# Standing waves and the swing ratio of a resist film: margin notes on limits and scaling

**1. What is being summed.** A coherent, s-polarized plane wave in air falls on a uniform film of index $n$, thickness $D$ and intensity absorption coefficient $\alpha$, on a thick substrate. The time factor is $e^{-i\omega t}$, so absorbing media have index $n+i\kappa$ with $\kappa>0$. Let $z$ run down from the film top, let $\theta_r$ be the angle in the film, and put

$$k_z=\frac{2\pi n\cos\theta_r}{\lambda},\qquad a=\frac{\alpha}{\cos\theta_r}.$$

The film obeys $\kappa=\alpha\lambda/4\pi\ll n$, which permits first order in $\kappa$ in the propagation constant and real $n$ in the Fresnel coefficients. With film-side amplitude coefficients $r_t$ (top) and $r_b=\sqrt{R_b}\,e^{i\varphi_b}$ (bottom), the sum over round trips is geometric. The downward wave has amplitude at $z=0$

$$A=\frac{t}{1-r_t r_b\,e^{2ik_zD-aD}},$$

where $t$ is the transmission coefficient into the film.

**2. One period, two different curves.** Adding the upward wave gives

$$|E|^2=|A|^2\left[e^{-az}+R_b e^{-a(2D-z)}+2\sqrt{R_b}\,e^{-aD}\cos\big(2k_z(D-z)+\varphi_b\big)\right].$$

The cosine repeats in depth after

$$P=\frac{\pi}{k_z}=\frac{\lambda}{2n\cos\theta_r}.$$

The phase in $A$ advances by $2\pi$ when $D$ grows by the same $P$. The first curve is a profile inside one film; the second, the swing curve, compares films of different thickness.

At fixed height $h=D-z$ above the substrate, the bracket is $e^{-aD}\left[e^{ah}+R_be^{-ah}+2\sqrt{R_b}\cos(2k_zh+\varphi_b)\right]$. Apart from the smooth factor $e^{-aD}$, its dependence on $D$ is gone, so the swing there is that of $|A|^2$.

**3. One function governs both contrasts.** Define contrast as maximum minus minimum, divided by the mean of the two, with the attenuation held fixed over one period. Let $R_t=|r_t|^2$ and $q=\sqrt{R_tR_b}\,e^{-aD}$. The extremes of $|A|^2$ are proportional to $(1\mp q)^{-2}$, hence

$$S=f(q),\qquad f(u)=\frac{4u}{1+u^2}.$$

The depth profile at height $h$ has contrast $C=f(\sqrt{R_b}\,e^{-ah})$. For $q\ll1$ the first formula becomes Brunner's swing ratio,

$$S\simeq4\sqrt{R_tR_b}\,e^{-\alpha D/\cos\theta_r},$$

whose exponent is $-\alpha D$ at normal incidence.

**4. Weak and strong round trips.** The two ends of $f$ are

$$f(u)=4u(1-u^2+\dots),\qquad f(u)=2-(1-u)^2+\dots\quad(u\to1).$$

The leading forms $4u$ and $2$ cross at $u=1/2$. Dividing instead by the average of $|A|^2$ over phase, which is proportional to $1/(1-q^2)$, gives $4q/(1-q^2)$. The sign of the first correction therefore depends on the chosen mean; the leading term does not.

**5. Dimensional analysis.** The lengths $\lambda$, $D$ and $1/\alpha$ form two independent groups, $D/\lambda$ and $\alpha D$. The remaining variables are the indices and the angle. Taking extremes over phase removes $D/\lambda$ from $S$. Scaling $\lambda$, $D$ and $1/\alpha$ together at fixed indices and angle leaves $S$ unchanged and scales $P$ in proportion.

**6. Numbers for the i-line case.** At 365 nm the photon energy is 3.40 eV, above the compiled direct gap of silicon, 3.35 eV (Tiago 2004, temperature not stated). Direct interband absorption is thus energetically allowed, and the substrate needs a complex index. The model substrate standing for bare silicon has an assumed index 6.5 + 2.7$i$. The resist has assumed $n$ = 1.7 and $\alpha$ = 5000 cm⁻¹, and its thickness is 1000 nm. At normal incidence the model gives:

| Quantity | Value |
|---|---|
| Period $P$ | 107 nm |
| $R_t$ | 0.0672 |
| $R_b$ | 0.407 |
| $e^{-\alpha D}$ | 0.607 |
| $q$ | 0.100 |
| $S$, weak form $4q$ | 0.401 |
| $S=4q/(1+q^2)$ | 0.397 |
| $4q/(1-q^2)$, phase average | 0.405 |
| $C$ at the substrate | 1.81 |

Even without absorption $q$ would be 0.165, below the crossover at $1/2$.

How well does the weak form $4u$ serve each of the two contrasts? The plot compares $f(u)$ with its leading forms $4u$ and $2$, and marks $q$ = 0.100 for the swing and $\sqrt{R_b}$ = 0.638 for the depth profile at the substrate, both at normal incidence with the stated film thickness, absorption and indices. The swing lies where $f$ still follows $4u$, whereas the standing wave lies beyond the crossover, where $4u$ overshoots and $f$ bends towards $2$.

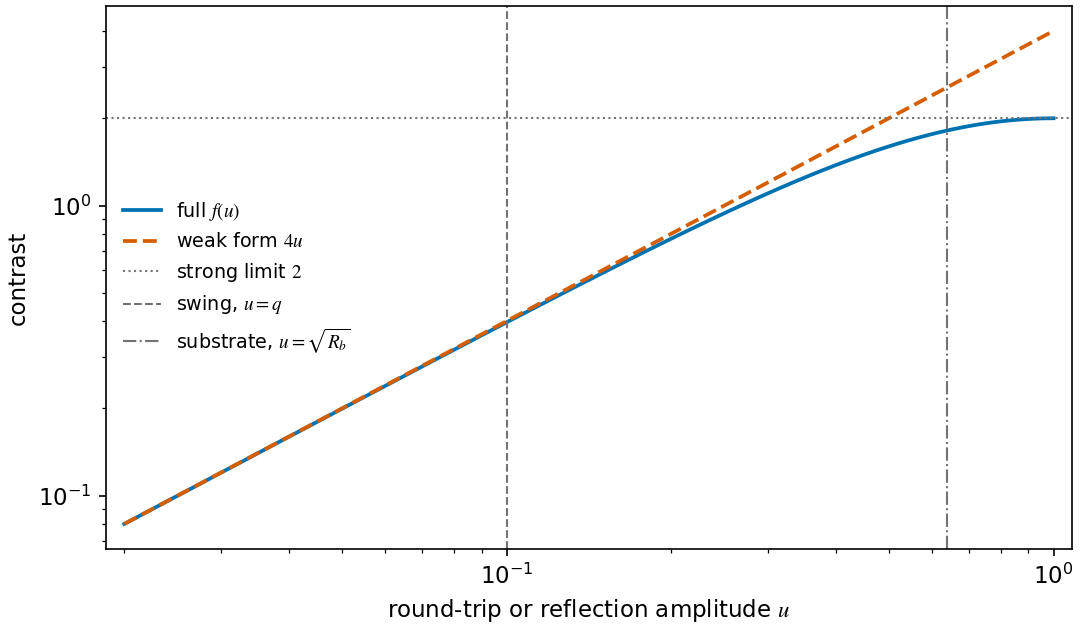

**7. Absorption.** For $aD\ll1$ the weak swing is $4\sqrt{R_tR_b}(1-aD+\dots)$; for $aD\gg1$ it dies exponentially. The crossover $aD=1$ lies at $D=\cos\theta_r/\alpha$, here 2000 nm at normal incidence. The factor $e^{-aD}$ that reduces the swing is also the ratio of downward intensity at the film bottom to that at the top. 

**8. Film index.** At normal incidence with a bare top, $\sqrt{R_t}=(n-1)/(n+1)$. Its limits are

$$\sqrt{R_t}=\frac{n-1}{2}-\frac{(n-1)^2}{4}+\dots\quad(n\to1),\qquad \sqrt{R_t}=1-\frac2n+\dots\quad(n\to\infty).$$

The leading forms meet at $n=3$.

**9. Thickness and the depth average.** Averaging $|E|^2$ over the film restores a dependence on $D/\lambda$ through the cosine. With $x=aD$, the smooth part of the bracket averages to $(1-e^{-x})(1+R_be^{-x})/x$, which is at least $e^{-x/2}(1+R_be^{-x})$. The cosine part is at most $2\sqrt{R_b}\,e^{-x}/(k_zD)$ in magnitude. Since $2v\le1+v^2$ for $v=\sqrt{R_b}\,e^{-x/2}$, their ratio cannot exceed $1/(k_zD)$. For $k_zD\gg1$ the averaged dose follows $|A|^2$ times a smooth factor; the crossover scale is $D=1/k_z$, here 34.2 nm. At the stated thickness the bound is 0.0342.

**10. Angle.** With $\theta_0$ the angle in air, Snell's law gives

$$P=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta_0}}=\frac{\lambda}{2n}\left(1+\frac{\sin^2\theta_0}{2n^2}+\dots\right).$$

At grazing incidence $P$ tends to $\lambda/(2\sqrt{n^2-1})$, here 133 nm.

A thick film separates the angles sooner than the small change in $P$ suggests. With reflection phases held fixed, the axial ray and a ray at $\sin\theta_0=\mathrm{NA}$ differ in round-trip phase by $\pi$ at

$$D_\pi=\frac{\lambda}{4\left(n-\sqrt{n^2-\mathrm{NA}^2}\right)}\simeq\frac{n\lambda}{2\,\mathrm{NA}^2}\quad(\mathrm{NA}\ll n).$$

For NA = 0.6 the full expression gives 834 nm, less than the film thickness. The swing ratio in note 6 therefore belongs to a single normally incident wave, not to a sum over that cone.

**11. A top coat removes swing, not standing waves.** At normal incidence a lossless quarter-wave coat of index $m$ gives $r_t=(n-m^2)/(n+m^2)$. It vanishes at $m=\sqrt n$ and thickness $d_0=\lambda/(4\sqrt n)$, here 1.30 and 70.0 nm. Then $q=0$ and $S=0$, while $C$ keeps its value because $R_b$ is untouched.

Near the null, a relative index error $\eta$, with the coat kept a quarter wave thick, leaves $|r_t|\simeq|\eta|$. A thickness error $\Delta d$ at the correct index leaves

$$|r_t|\simeq\frac{\pi(n-1)}{4\sqrt n}\,\frac{|\Delta d|}{d_0}.$$

For $|\Delta d|/d_0$ = 0.1, this leading form gives $S$ = 0.0653.

**12. A bottom coat removes both.** If the reflectance seen from the resist is $R_b=0$, both $S$ and $C$ vanish. Near that null both scale as $\sqrt{R_b}$, so a hundredfold cut in reflectance buys a tenfold cut in contrast. With a bare top, a target $S$ = 0.02 requires

$$R_b=\frac{S^2e^{2\alpha D}}{16R_t},$$

here 0.00101. The standing-wave contrast at the film bottom is then still 0.127, larger than the swing because it lacks the factor $\sqrt{R_t}\,e^{-\alpha D}$.